# Wafer emissivity and growth-rate error at fixed lamp power

## The statement and its symbols

**The claim.** A wafer is heated by lamps of fixed power and loses heat by radiation to cold surroundings. Silicon grows on it from trichlorosilane, $\mathrm{SiHCl_3+H_2\to Si+3\,HCl}$, at a rate $G$ (thickness per time) set by the surface reaction. A small change in the optical properties of the wafer shifts its steady temperature and its growth rate by

$$\frac{dT}{T}=\frac14\,d\ln\frac{A}{e},\qquad \frac{dG}{G}=\Gamma\,d\ln\frac{A}{e},\qquad \Gamma=\frac{E_s}{4k_BT}.\tag{1}$$

Here $T$ is the absolute temperature of the wafer, $A$ its absorptance for the lamp light, $e$ its total emissivity and $E_s$ the activation energy of the surface reaction. The number $\Gamma$ is the amplification factor.

**What $A$ counts.** Let $\Phi$ be the lamp power that falls on the wafer, both faces together, divided by the area of one face. The absorbed part is $A\Phi$. Thus $A$ is the spectral absorptance averaged over the spectrum and the directions of the lamp light. Fixed lamp power means that $\Phi$ and its spectrum are both held.

**What $e$ counts.** Both faces radiate, so let $\eta(E)$ be the sum of their hemispherical spectral emissivities at photon energy $E$. The total emissivity is the average of $\eta$ over the black-body spectrum at the wafer temperature:

$$e=\int_0^\infty \eta(xk_BT)\,w(x)\,dx,\qquad w(x)=\frac{15}{\pi^4}\,\frac{x^3}{\exp x-1}.\tag{2}$$

The weight $w$ has unit integral, and a black wafer has $e=2$. Taking the mean of the two faces in place of their sum would halve $e$ and leave $d\ln e$ unchanged. A wafer is called grey when $\eta$ does not depend on $E$.

**Why Kirchhoff's law does not cancel the ratio.** The law equates the absorptance and emissivity of one surface at one photon energy and in one direction. But $A$ is weighted by the lamp spectrum and $e$ by the wafer's own, and a face that receives no lamp light still radiates. A coating can therefore change the two averages by different fractions.

**What $d$ compares.** The differentials in (1) connect two steady states, with $A$ and $e$ each evaluated at the temperature of its own state. They include any change of $A/e$ that the temperature shift itself brings about.

## First derivation: solve the steady balance

**The balance.** Cold surroundings are taken to emit nothing toward the wafer and to return none of its radiation. With the Stefan–Boltzmann law, and $\sigma$ its constant, a wafer of uniform temperature is steady when

$$A\Phi=e\,\sigma T^4.\tag{3}$$

The heat capacity is absent because no energy is being stored. The optical properties enter through the quotient $A/e$, so multiplying both by the same factor leaves the temperature where it was.

**Where the quarter comes from.** Take the logarithm of (3):

$$4\ln T=\ln\frac{A}{e}+\ln\frac{\Phi}{\sigma}.$$

This holds in each steady state. The last term is common to all of them, and the difference between two neighbouring states is $4\,dT/T=d\ln(A/e)$, the first part of (1). No step has required $A$ or $e$ to be independent of temperature.

**What "kinetic regime" means.** Let $p$ be the partial pressure of $\mathrm{SiHCl_3}$ in the gas stream and $p_s$ its value at the surface. Transport delivers the flux $h(p-p_s)$, where $h$ is a mass-transfer coefficient referred to pressure. A first-order, irreversible surface reaction consumes the flux $k_sp_s$. Equating the two gives $p_s=p/(1+\mathrm{Da})$, with the Damköhler number $\mathrm{Da}=k_s/h$. If each reacting molecule adds a volume $\Omega$ to the crystal,

$$G=\frac{\Omega\,k_s\,p}{1+\mathrm{Da}}.\tag{4}$$

The kinetic regime is the limit $\mathrm{Da}\to0$. The surface then sees the full pressure $p$, and at fixed $p$ the growth rate is proportional to $k_s$.

**From temperature to rate.** Take the Arrhenius law $k_s=k_0\exp(-E_s/k_BT)$ with constant $k_0$ and $E_s$. Then

$$\frac{dG}{G}=\frac{E_s}{k_BT^2}\,dT=\frac{E_s}{k_BT}\,\frac{dT}{T}.$$

Inserting $dT/T=\tfrac14\,d\ln(A/e)$ gives the second part of (1). Radiation divides the relative disturbance by 4, and the reaction multiplies it by $E_s/k_BT$. The net effect is an amplification when $E_s>4k_BT$. For positive $E_s$, a rise of $e$ at fixed $A$ cools the wafer and slows the growth.

**Finite changes come with this route.** For two steady states 1 and 2 put $L=\ln[(A/e)_2/(A/e)_1]$. Equation (3) gives $T_2=T_1\exp(L/4)$, and the Arrhenius law gives

$$\ln\frac{G_2}{G_1}=\frac{E_s}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)=4\Gamma\left[1-\exp\left(-\frac L4\right)\right],\tag{5}$$

with $\Gamma$ taken at $T_1$. The expansion is $\Gamma(L-L^2/8+\dots)$, so the first correction to the linear estimate of $\ln(G_2/G_1)$ has the relative size $L/8$.

**The size of the factor.** Take growth at 950 °C, or 1223 K, and a model reaction with an assumed $E_s$ of 2.0 eV. Then $4k_BT$ is 0.422 eV and $\Gamma$ is 4.74. To first order, a rise of 1 % in $A/e$ warms the wafer by 3.06 K and raises the model's growth rate by 4.74 %. Holding that rate within 1 % requires holding $A/e$ within 0.21 %, which corresponds to 0.64 K.

## Second derivation: follow the response of thermal populations in time

**The variable.** This route uses neither the Stefan–Boltzmann law nor the Arrhenius law. It writes emission and growth as sums over thermally populated states and follows both after a small disturbance. The populations depend on $\beta=1/k_BT$, with $\delta\beta/\beta=-\delta T/T$. The spectral properties, and with them $A$ and $\eta(E)$, are now taken to be independent of temperature.

**Emission as a sum over modes.** A photon mode of energy $E$ has the mean occupation $n=1/[\exp(\beta E)-1]$. There are $E^2\,dE/(\pi^2\hbar^3c^3)$ modes per volume in the range $dE$, and an isotropic energy density carries a flux $c/4$ times itself through a plane. By Kirchhoff's law the wafer emits, per area of one face,

$$P=\frac{1}{4\pi^2\hbar^3c^2}\int_0^\infty \eta(E)\,E^3\,n\,dE.\tag{6}$$

**Radiation has an activation energy too.** Differentiating the occupation gives $\partial n/\partial\beta=-E\,n(1+n)$. Define

$$E_r\equiv-\frac{\partial\ln P}{\partial\beta}=\frac{\int_0^\infty\eta\,E^4\,n(1+n)\,dE}{\int_0^\infty\eta\,E^3\,n\,dE}.\tag{7}$$

Both integrands are non-negative, so $E_r>0$ for any wafer that emits at all.

**Where the 4 comes from this time.** The same occupation obeys $n(1+n)=-k_BT\,\partial n/\partial E$. Insert this in the numerator of (7) and integrate by parts. The boundary terms vanish because $\eta$ is bounded and $E^4n$ tends to zero at both ends. The derivative of $\eta E^4$ is $(4\eta+E\eta')E^3$, with $\eta'=d\eta/dE$, so that

$$E_r=(4+s)\,k_BT,\qquad s=\frac{\int_0^\infty E\eta'\,E^3n\,dE}{\int_0^\infty\eta\,E^3n\,dE}.\tag{8}$$

The 4 is made of two powers of $E$ from the density of modes, one from the energy of a photon and one from the integration. A grey wafer has $s=0$. Applying $T\,\partial/\partial T$ under the integral in (2) replaces $\eta$ by $E\eta'$, which identifies $s$ as $\partial\ln e/\partial\ln T$. A warmer wafer samples $\eta$ at higher photon energies, and so $e$ can change with temperature although $\eta(E)$ does not.

**Growth as a sum over states.** Let the surface carry $N_c$ reactant complexes per area, a complex being the adsorbed precursor together with its site. The number $N_c$ is set by $\beta$ and by a fixed gas composition at the surface. The internal states $i$ of a complex have energies $E_i$ and Boltzmann populations. State $i$ deposits a silicon atom, of volume $\Omega$, with a frequency $\nu_i$ that does not depend on temperature. Then

$$G=\Omega N_c\,\frac{\sum_i\nu_i\exp(-\beta E_i)}{\sum_i\exp(-\beta E_i)}.$$

The logarithmic derivative of each sum is minus a mean energy. Hence

$$E_s\equiv-\frac{\partial\ln G}{\partial\beta}=\langle E\rangle_\nu-\langle E\rangle-\frac{\partial\ln N_c}{\partial\beta},\tag{9}$$

where $\langle E\rangle$ is the thermal mean and $\langle E\rangle_\nu$ is the mean with the weights $\nu_i\exp(-\beta E_i)$. At constant coverage, $E_s$ is the excess energy of the complexes that react over that of all complexes. To first order, $\delta G/G=-E_s\,\delta\beta$.

**It is the same $E_s$.** Take constant $N_c$ and a ladder $E_i=iE_0$, $i=0,1,2,\dots$, in which all states with $i\ge m$ react at one frequency and the lower ones do not react. The two geometric series have the ratio $\exp(-m\beta E_0)$. This is an Arrhenius law with the barrier $mE_0$, and (9) returns that barrier as $E_s$.

**The disturbance.** With $C$ the heat capacity per area, conservation of energy reads

$$C\,\frac{\partial T}{\partial t}=A\Phi-P.$$

The wafer is steady, with $A\Phi=P$, until $t=0$, when $A$ and $\eta$ change by small steps. Measure the disturbance at the old temperature:

$$\lambda=\frac{\delta A}{A}-\left(\frac{\delta e}{e}\right)_T.$$

The absorbed power changes by $P\,\delta A/A$. The emitted power changes by $P(\delta e/e)_T$ at once, and by a further $-PE_r\,\delta\beta$ as the temperature moves. Since $\delta T=-k_BT^2\,\delta\beta$, the terms of first order give

$$\tau\,\frac{\partial\,\delta\beta}{\partial t}+\delta\beta=-\frac{\lambda}{E_r},\qquad \tau=\frac{Ck_BT^2}{PE_r}.\tag{10}$$

**The response.** The solution that starts from $\delta\beta=0$ is $\delta\beta=-(\lambda/E_r)[1-\exp(-t/\tau)]$. Because $E_r$ is positive, so is $\tau$, and the steady state is stable. The growth rate follows as

$$\frac{\delta G}{G}=\frac{E_s}{E_r}\,\lambda\left[1-\exp\left(-\frac t\tau\right)\right].\tag{11}$$

The amplification is thus a ratio of two activation energies, that of the reaction and that of the heat loss.

**The last step to (1).** At times long compared with $\tau$, (8) and (10) give

$$\frac{\delta T}{T}=\frac{\lambda}{4+s},\qquad\frac{\delta G}{G}=\frac{E_s}{(4+s)k_BT}\,\lambda.\tag{12}$$

For a grey wafer this is already (1). Otherwise the temperature shift changes $\ln e$ by a further $s\,\delta T/T$, and the total change between the two steady states is

$$d\ln\frac Ae=\lambda-s\,\frac{\delta T}{T}=4\,\frac{\delta T}{T}.$$

Together with $\delta G/G=(E_s/k_BT)\,\delta T/T$, this is (1) again. The divisor 4 belongs with the total change of $A/e$, and the divisor $4+s$ with the change at fixed temperature.

**From rate to thickness.** Averaging (11) over a run of duration $t_g$ that starts with the disturbance gives the relative error of the layer thickness $X$:

$$\frac{\delta X}{X}=\frac{E_s}{E_r}\,\lambda\left\{1-\frac{\tau}{t_g}\left[1-\exp\left(-\frac{t_g}{\tau}\right)\right]\right\}.\tag{13}$$

If the wafer has settled before the precursor is admitted, the braces are replaced by 1.

## Both routes on a wafer with back-side oxide

**The optical model.** Take a freely suspended, opaque wafer whose reflection is described by an assumed real index $n_s$ of 3.5. Its front is bare, and the growing layer has the same index. Its back carries a transparent oxide of thickness $\ell$ and assumed index $n_f$ of 1.45. Both indices are constant, and each face is assigned its normal-incidence emissivity in all directions. The lamps light the two faces equally, with a black-body spectrum at an assumed $T_L$ of 3000 K. All numbers below belong to this model.

**One film, one formula.** The two interfaces of the oxide have the amplitude reflection coefficients $r_1=(1-n_f)/(1+n_f)$ and $r_2=(n_f-n_s)/(n_f+n_s)$. A round trip through the film adds the phase $\varphi=2n_f\ell E/\hbar c$. Summing the multiple reflections gives $r=[r_1+r_2\exp(i\varphi)]/[1+r_1r_2\exp(i\varphi)]$. What is not reflected is absorbed, so the spectral absorptance of the back is

$$a=1-|r|^2=\frac{(1-r_1^2)(1-r_2^2)}{1+r_1^2r_2^2+2r_1r_2\cos\varphi}.\tag{14}$$

At $\ell=0$ this reduces to the bare value $a_0=4n_s/(1+n_s)^2$, which is 0.691. Since $r_1r_2>0$, the denominator is largest at $\cos\varphi=1$, and therefore $a\ge a_0$.

**Two averages of one function.** Let $\bar a(\Theta)$ be the average of (14) with the weight $w(x)$ at $E=xk_B\Theta$. Then

$$A=\tfrac12\left[a_0+\bar a(T_L)\right],\qquad e=a_0+\bar a(T).$$

The phase contains $\ell$ and $\Theta$ through their product. The lamp therefore samples the interference pattern at an argument $T_L/T$ times that of the wafer's own emission. The bare wafer has $A/e=1/2$.

**The first route compares a coated wafer with a bare one.** Set the lamps so that the bare wafer is at $T_1$, equal to 950 °C, and exchange it for a coated one. In the table, $L_1=\ln(A/e)-\ln(1/2)$ is evaluated at $T_1$, and $\Gamma L_1$ is the linear estimate that ignores the temperature dependence of $e$. The last two columns come from solving (3) with $e$ taken at the new temperature $T_2$, and then using (5).

| $\ell$ (nm) | $\bar a(T_L)$ | $\bar a(T_1)$ | $L_1$ | $\Gamma L_1$ | $T_2-T_1$ (K) | $\ln(G_2/G_1)$ |
|---|---|---|---|---|---|---|
| 100 | 0.785 | 0.711 | 0.0515 | 0.244 | 15.7 | 0.241 |
| 300 | 0.827 | 0.810 | 0.0113 | 0.054 | 3.4 | 0.053 |
| 600 | 0.807 | 0.837 | -0.0196 | -0.093 | -6.0 | -0.094 |

**The error can have either sign.** The thinnest oxide raises the absorption more than the emission, and the layer grows faster. The thickest does the reverse. If the lamps light the front alone, $A$ stays at $a_0$ while $e$ cannot fall below its bare value, so the oxide cannot warm the wafer. For the oxide of 300 nm the linear estimate of $\ln(G_2/G_1)$ is then -0.390, opposite in sign to the entry in the table.

Which oxides speed the growth, and which slow it? The plot shows the linear estimate $\Gamma L_1$ against $\ell$ for both kinds of lighting, with lamps at 3000 K set to hold the bare wafer at 950 °C, and the points are the full results from the last column of the table. With equal lighting the error passes through a maximum and changes sign between 300 and 600 nm, whereas with the front alone lit every oxide slows the growth.

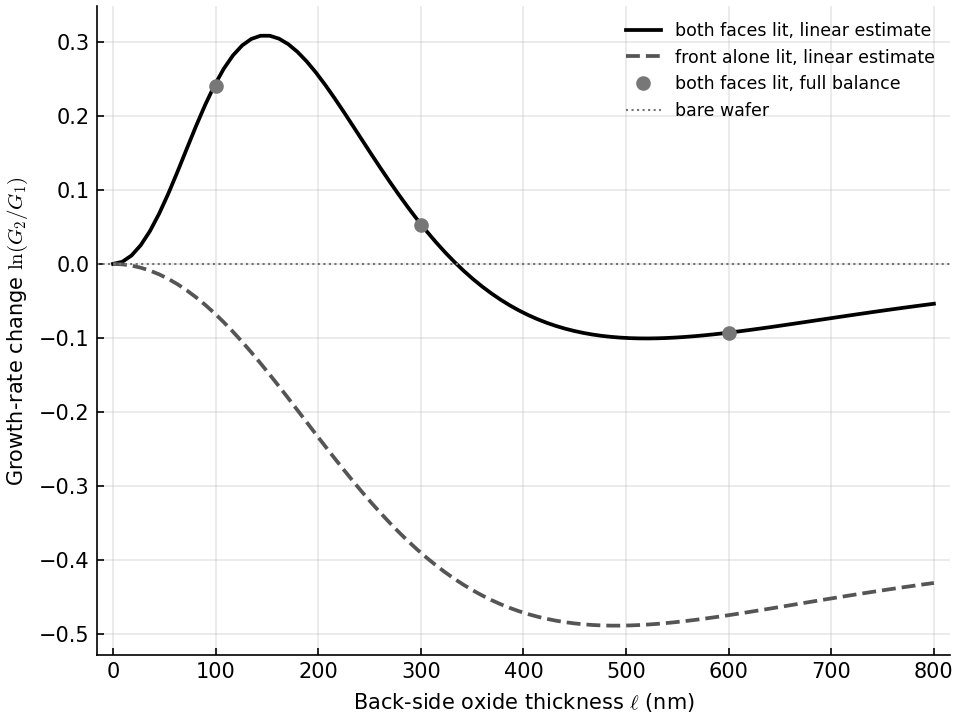

**The second route gives the tolerance on the oxide.** Return to equal lighting, and reset the lamps so that the wafer with 300 nm of oxide is at 950 °C. Write $D(\Theta)=\ell\,\partial\bar a/\partial\ell$. Because $\bar a$ depends on the product $\ell\Theta$, this also equals $\Theta\,\partial\bar a/\partial\Theta$, and

$$s=\frac{D(T)}{e},\qquad\lambda=\left[\frac{1}{2}\,\frac{D(T_L)}{A}-\frac{D(T)}{e}\right]\frac{\delta\ell}{\ell}.$$

Here $s$ is 0.077 and $E_r$ is 0.430 eV, so that $E_s/E_r$ is 4.65, against 4.74 for a grey wafer. An oxide thicker by 10 nm gives a $\lambda$ of −0.37 %. By (12) the temperature changes by −1.1 K and the growth rate by −1.7 %. With an assumed $C$ of 1500 J/(m² K), the time $\tau$ is 2.36 s. For a run of 60 s the braces in (13) then equal 0.961.

## What each route assumes

**Premises of both.** The wafer has one temperature, across its face and through its thickness. The lamp light that reaches it does not depend on its state. Radiation to cold surroundings is its sole heat loss, so it exchanges no heat with a susceptor or a gas. The gas composition at the growing surface is fixed.

**Premises of the first route.** It takes the Stefan–Boltzmann law and an Arrhenius law with constant parameters as given. It presupposes that the wafer reaches a steady state, since (3) contains no time. In return it allows changes of any size, through (5), and any temperature dependence of $A$ and $e$, provided that each is evaluated in the state to which it belongs.

**Premises of the second route.** It takes Bose occupations for the photon modes and Boltzmann populations for the complexes, with the populations and the coverage following the wafer temperature without delay. The disturbance is treated to first order, and $A$ and $\eta(E)$ have no temperature dependence of their own. In return it needs no particular reaction order and no constant activation energy: $E_s$ is the local slope (9) at the working temperature. It also proves the stability of the steady state and supplies the time $\tau$.

**The premise of fixed lamp power.** If $\Phi$ varies at fixed spectrum, the logarithm of (3) gives $4\,dT/T=d\ln(A/e)+d\ln\Phi$. When $\Phi$ alone is disturbed, and $A$ and $\eta(E)$ have no temperature dependence of their own, $d\ln(A/e)=-s\,dT/T$ and hence $(4+s)\,dT/T=d\ln\Phi$. A relative error in lamp power is then amplified by $E_s/E_r$, which equals $\Gamma$ for a grey wafer. After a change in the optical properties, the adjustment $d\ln\Phi=-d\ln(A/e)$ restores both the temperature and the growth rate.

**The premise of kinetic control.** Keep $\mathrm{Da}$ finite in (4), with $h$ and $p$ fixed. Then $d\ln G=d\ln k_s/(1+\mathrm{Da})$, and

$$\frac{dG}{G}=\frac{\Gamma}{1+\mathrm{Da}}\,d\ln\frac Ae.$$

The temperature error is the same as before. Its effect on growth is halved at $\mathrm{Da}=1$ and tends to zero as transport takes control.

**The premise of purely radiative loss to cold surroundings.** Let a grey wafer face black walls at $T_w$ and also lose heat through the gas with a constant coefficient $H$:

$$A\Phi=e\sigma(T^4-T_w^4)+H(T-T_w).$$

Differentiating at fixed $\Phi$ and dividing by $A\Phi$ gives

$$\frac{dT}{T}=\frac{d\ln A-f\,d\ln e}{M},\qquad f=\frac{e\sigma(T^4-T_w^4)}{A\Phi},\qquad M=\frac{4e\sigma T^4+HT}{A\Phi}.$$

For the bare model wafer at 950 °C, with an assumed $T_w$ of 300 K and an assumed $H$ of 20 W/(m² K), the radiative share $f$ is 0.904 and the divisor $M$ is 3.76. With $H=0$, warm walls leave $f=1$ and raise the divisor to $4/[1-(T_w/T)^4]$. With $H>0$ and $T>T_w$, the share $f$ is below 1, and equal fractional changes of $A$ and $e$ no longer cancel. For a grey wafer, the dependence on the single ratio $A/e$ in (1) thus follows from the loss being radiative, and the divisor 4 from the surroundings being cold as well.